# Why don't the two threshold couplings of a fully depleted SOI film multiply to 1?

In a fully depleted silicon-on-insulator transistor the back gate shifts the front threshold $V_{Tf}$, and the front gate shifts the back threshold $V_{Tb}$. Since $(dy/dx)(dx/dy)=1$, I expected the two slopes to be reciprocals. Instead I have been given

$$\frac{dV_{Tf}}{dV_{Gb}}\,\frac{dV_{Tb}}{dV_{Gf}}=\frac{C_{si}^2}{(C_{si}+C_{ox})(C_{si}+C_{box})}.$$

How is this derived, what is wrong with my argument, and when does the product approach 1? What does it come to for a 7 nm film with a 1.2 nm front oxide and a 25 nm buried oxide?

---

## Answer

The rule $(dy/dx)(dx/dy)=1$ applies to two derivatives taken along the same curve. Your derivatives are taken along two different lines in the plane of the gate voltages: one holds the front surface potential fixed, the other the back surface potential. The product is the ratio of the slopes of these lines, which we can find from Poisson's equation.

### Premises and conventions

Let $x$ run from the front interface of the film, $x=0$, to the back interface, $x=t_{si}$. The potential in the film is $\psi(x)$, with surface values $\psi_f=\psi(0)$ and $\psi_b=\psi(t_{si})$. Gate voltages are measured from the grounded source and drain, and $q>0$ is the elementary charge. With absolute permittivities $\varepsilon$, the capacitances per unit area of the front oxide, film and buried oxide are

$$C_{ox}=\frac{\varepsilon_{ox}}{t_{ox}},\qquad C_{si}=\frac{\varepsilon_{si}}{t_{si}},\qquad C_{box}=\frac{\varepsilon_{box}}{t_{box}}.$$

1. **The electrostatics is classical and one-dimensional.** Each layer is a uniform linear dielectric, and nothing varies along the channel.
2. **Both gates are ideal conductors.** On the scale of $\psi$ their potentials are $V_{Gf}-V_{0f}$ and $V_{Gb}-V_{0b}$, where the constants $V_{0f}$ and $V_{0b}$ contain the work-function differences.
3. **There are no traps.** The oxides and the two interfaces carry no charge.
4. **The film is fully depleted.** Its charge density is that of uniform ionized acceptors, $-qN_A$ with $N_A\ge0$. Mobile charge is set to zero while $\psi_A\le\psi(x)\le\psi_T$ throughout the film. The constants $\psi_A$ and $\psi_T$ mark the onsets of hole accumulation and electron inversion.
5. **A threshold is a condition on a surface potential.** $V_{Tf}$ is the front gate voltage at which $\psi_f=\psi_T$ while the back surface is depleted. $V_{Tb}$ is the back gate voltage at which $\psi_b=\psi_T$ while the front surface is depleted.

Write $Q=qN_At_{si}$ for the magnitude of the depletion charge per unit area.

### Step 1: the potential in the film

By premises 1 and 4, Poisson's equation is $\psi''=qN_A/\varepsilon_{si}$. Integrating twice and fixing the two constants by the surface values gives

$$\psi(x)=\psi_f+(\psi_b-\psi_f)\frac{x}{t_{si}}-\frac{qN_A}{2\varepsilon_{si}}\,x\,(t_{si}-x).\tag{1}$$

The displacement field along $x$ is $D=-\varepsilon_{si}\psi'$. At the two surfaces it is

$$D(0)=C_{si}(\psi_f-\psi_b)+\frac Q2,\qquad D(t_{si})=C_{si}(\psi_f-\psi_b)-\frac Q2.\tag{2}$$

The difference $D(t_{si})-D(0)=-Q$ is the enclosed charge, as Gauss's law requires.

### Step 2: connecting the film to the gates

By premise 3, $D$ is constant in each oxide and continuous across each interface. In an oxide it equals the capacitance times the potential drop in the direction of increasing $x$, so

$$D(0)=C_{ox}(V_{Gf}-V_{0f}-\psi_f),\qquad D(t_{si})=C_{box}(\psi_b-V_{Gb}+V_{0b}).$$

Equating these to (2) and collecting terms gives

$$\begin{aligned}C_{ox}(V_{Gf}-V_{0f})&=(C_{si}+C_{ox})\,\psi_f-C_{si}\,\psi_b+Q/2,\\ C_{box}(V_{Gb}-V_{0b})&=-C_{si}\,\psi_f+(C_{si}+C_{box})\,\psi_b+Q/2.\end{aligned}\tag{3}$$

Setting $\psi_f=\psi_b=\psi_T$ in (3) locates the bias point at which both surfaces reach threshold together:

$$V_f^*=V_{0f}+\psi_T+\frac{Q}{2C_{ox}},\qquad V_b^*=V_{0b}+\psi_T+\frac{Q}{2C_{box}}.\tag{4}$$

Measure everything from this point, with $v_f=V_{Gf}-V_f^*$, $v_b=V_{Gb}-V_b^*$, $\varphi_f=\psi_f-\psi_T$ and $\varphi_b=\psi_b-\psi_T$. Because $Q$, $V_{0f}$ and $V_{0b}$ do not depend on bias, they cancel in the subtraction:

$$C_{ox}v_f=(C_{si}+C_{ox})\,\varphi_f-C_{si}\,\varphi_b,\tag{5a}$$

$$C_{box}v_b=-C_{si}\,\varphi_f+(C_{si}+C_{box})\,\varphi_b.\tag{5b}$$

### Step 3: the front threshold

At the front threshold $\varphi_f=0$. Equation (5b) then fixes the back surface potential, and (5a) gives the front gate voltage:

$$\varphi_b=\frac{C_{box}}{C_{si}+C_{box}}\,v_b,\qquad v_f=-\frac{C_{si}}{C_{ox}}\,\varphi_b.$$

Eliminating $\varphi_b$,

$$V_{Tf}=V_f^*-\gamma_f\,(V_{Gb}-V_b^*),\qquad \gamma_f=\frac{C_{si}C_{box}}{C_{ox}(C_{si}+C_{box})}.\tag{6}$$

Hence $dV_{Tf}/dV_{Gb}=-\gamma_f$. The slope is negative because a more positive back gate raises the film potential and leaves less for the front gate to supply.

### Step 4: the back threshold

At the back threshold $\varphi_b=0$. Now (5a) fixes the front surface potential, and (5b) gives the back gate voltage:

$$\varphi_f=\frac{C_{ox}}{C_{si}+C_{ox}}\,v_f,\qquad v_b=-\frac{C_{si}}{C_{box}}\,\varphi_f.$$

Eliminating $\varphi_f$,

$$V_{Tb}=V_b^*-\gamma_b\,(V_{Gf}-V_f^*),\qquad \gamma_b=\frac{C_{si}C_{ox}}{C_{box}(C_{si}+C_{ox})},\tag{7}$$

so $dV_{Tb}/dV_{Gf}=-\gamma_b$.

### Step 5: where the two lines are valid

Premise 4 has to hold across the whole film. The last term of (1) is nowhere positive, and its magnitude peaks at mid-film with the value $\delta=Q/(8C_{si})$. Therefore

$$\min(\psi_f,\psi_b)-\delta\le\psi(x)\le\max(\psi_f,\psi_b).$$

Define $W=\psi_T-\psi_A-\delta$ and take it to be positive. With one surface at threshold, the film is then depleted if the opposite surface has $-W<\varphi<0$. Inserting the surface potentials from steps 3 and 4 turns this into sufficient conditions on the gate voltages:

$$\begin{aligned}-W\left(1+\frac{C_{si}}{C_{box}}\right)&<v_b<0\quad\text{for (6)},\\ -W\left(1+\frac{C_{si}}{C_{ox}}\right)&<v_f<0\quad\text{for (7)}.\end{aligned}\tag{8}$$

On the front threshold line $v_b<0$ and $v_f>0$, while on the back threshold line $v_f<0$ and $v_b>0$. The two slopes thus belong to different bias points, on two segments that meet at the corner $(V_f^*,V_b^*)$.

### Step 6: the product

When the slopes are multiplied, the minus signs cancel, and so do the factors $C_{box}/C_{ox}$ and $C_{ox}/C_{box}$:

$$\boxed{P\equiv\frac{dV_{Tf}}{dV_{Gb}}\,\frac{dV_{Tb}}{dV_{Gf}}=\gamma_f\gamma_b=\frac{C_{si}^2}{(C_{si}+C_{ox})(C_{si}+C_{box})}}\tag{9}$$

This holds under premises 1 to 5, each derivative being taken with the opposite surface depleted. The doping, the work functions and $\psi_T$ set the position of the corner, but they do not enter $P$.

To find the range of $P$, introduce the positive ratios

$$r_f=\frac{C_{ox}}{C_{si}}=\frac{\varepsilon_{ox}t_{si}}{\varepsilon_{si}t_{ox}},\qquad r_b=\frac{C_{box}}{C_{si}}=\frac{\varepsilon_{box}t_{si}}{\varepsilon_{si}t_{box}}.$$

Equation (9) becomes

$$P=\frac1{1+r_f}\cdot\frac1{1+r_b},\qquad \frac1P-1=r_f+r_b+r_fr_b.\tag{10}$$

Every term in the last sum is positive, so $0<P<1$ for any finite, nonzero thicknesses. The sum exceeds each of $r_f$ and $r_b$, and it vanishes when both do. Hence **$P\to1$ if and only if both ratios tend to zero**, meaning that $t/\varepsilon$ of the film becomes vanishingly small compared with that of each oxide.

For fixed oxides this is the limit $t_{si}\to0$. At fixed film thickness the same limit is reached by thickening both oxides without bound. Thickening the buried oxide alone sends $r_b$ to zero and raises $P$ toward the ceiling $1/(1+r_f)$.

### Step 7: what the reciprocal rule does say

Consider a change of the gate voltages within the depleted range. The film charge stays fixed, so the change $\Delta D$ is the same in all three layers, and they act as capacitors in series. For a plane at fractional depth $\xi=x/t_{si}$, the inverse capacitances to the front and back gates are

$$S_f=\frac1{C_{ox}}+\frac{\xi}{C_{si}},\qquad S_b=\frac1{C_{box}}+\frac{1-\xi}{C_{si}}.$$

The potential drops on the two sides of the plane change by $\Delta V_{Gf}-\Delta\psi=S_f\,\Delta D$ and $\Delta\psi-\Delta V_{Gb}=S_b\,\Delta D$. Eliminating $\Delta D$ gives

$$\Delta\psi=\frac{S_b\,\Delta V_{Gf}+S_f\,\Delta V_{Gb}}{S_f+S_b}.$$

A line of constant potential at that depth therefore has the slope

$$m(\xi)=\left.\frac{dV_{Gf}}{dV_{Gb}}\right|_{\psi(\xi)}=-\frac{S_f}{S_b}.\tag{11}$$

Comparison with (6) and (7) shows that $-\gamma_f=m(0)$ and $-\gamma_b=1/m(1)$, so

$$P=\frac{m(0)}{m(1)}.$$

If both thresholds were defined by the potential of one and the same plane, the product would be $m(\xi)/m(\xi)=1$, which is your argument. Under premise 5 the film lies between the two planes. Moving from the front plane to the back one increases $S_f$ and decreases $S_b$, so $|m(1)|>|m(0)|$ and the product falls below 1.

### Numerical illustration

Take your thicknesses, $t_{si}$ = 7 nm, $t_{ox}$ = 1.2 nm and $t_{box}$ = 25 nm. Treat the stack as a model with assumed relative permittivities of 12 for the film and 4 for both oxides. To place the threshold lines, also assume $N_A$ = 1.0 × 10¹⁷ cm⁻³, $\psi_T$ = 0.4 V, $\psi_A$ = −0.4 V and $V_{0f}=V_{0b}=0$. The results below are those of this model.

The capacitances are $C_{ox}$ = 2.95 µF/cm², $C_{si}$ = 1.52 µF/cm² and $C_{box}$ = 0.142 µF/cm². Equation (4) puts the corner at $V_f^*$ = 0.402 V and $V_b^*$ = 0.440 V.

- **Front threshold.** By (8), the line (6) holds for back gate voltages from −8.92 V up to $V_b^*$, with $\gamma_f$ = 0.0439. At $V_{Gb}$ = −2 V it gives $V_{Tf}$ = 0.509 V, with the back surface depleted at $\psi_b$ = 0.192 V.
- **Back threshold.** The line (7) holds for front gate voltages from −0.808 V up to $V_f^*$, with $\gamma_b$ = 7.08. At $V_{Gf}$ = 0.2 V it gives $V_{Tb}$ = 1.87 V, with the front surface depleted at $\psi_f$ = 0.267 V.

Reciprocal slopes would require $\gamma_b=1/\gamma_f$ = 22.8, which is larger than the value found. The two factors in (10) are $1/(1+r_f)$ = 0.340 and $1/(1+r_b)$ = 0.915. The front factor is the smaller one, and it is the ceiling on $P$ for this film and front oxide at any buried-oxide thickness. The coupling product of the stack is

**$P=\gamma_f\gamma_b$ = 0.311.**

The threshold curve of this stack has a kink in the plane of the gate voltages, at the corner $V_b^*$ = 0.440 V, $V_f^*$ = 0.402 V. To its left runs the front threshold line (6), with slope $-\gamma_f$ = −0.0439, and to its right the steeper back threshold line (7), with slope $-1/\gamma_b$ = −0.141; the ratio of the two slopes is $P$. If $P$ were 1, the back threshold would continue the front line without a kink, as the upper branch on the right does.

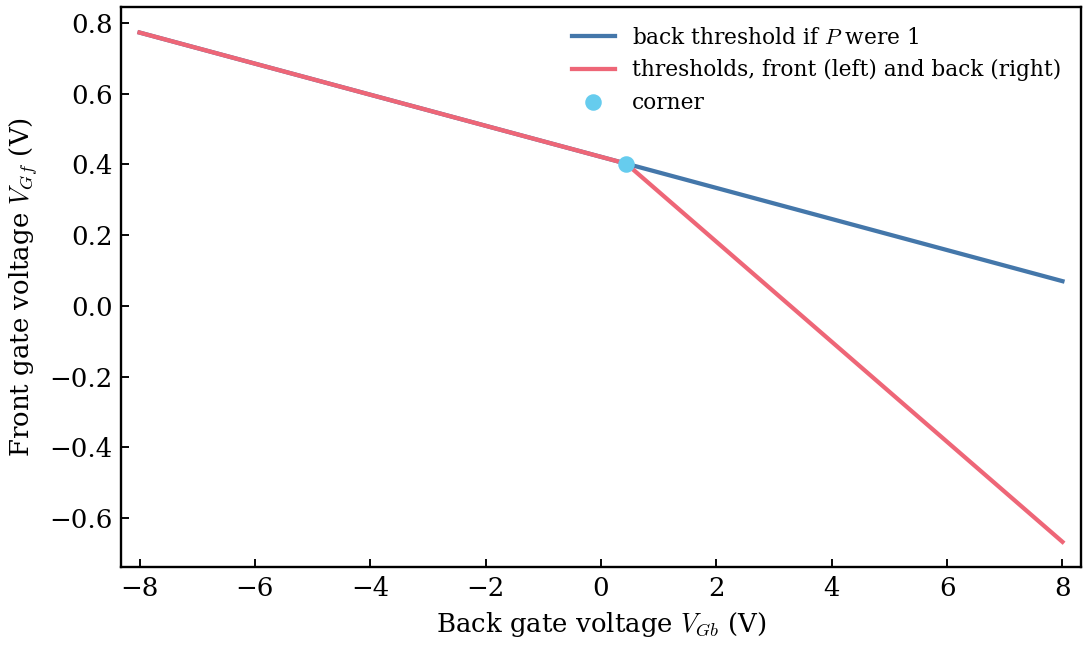

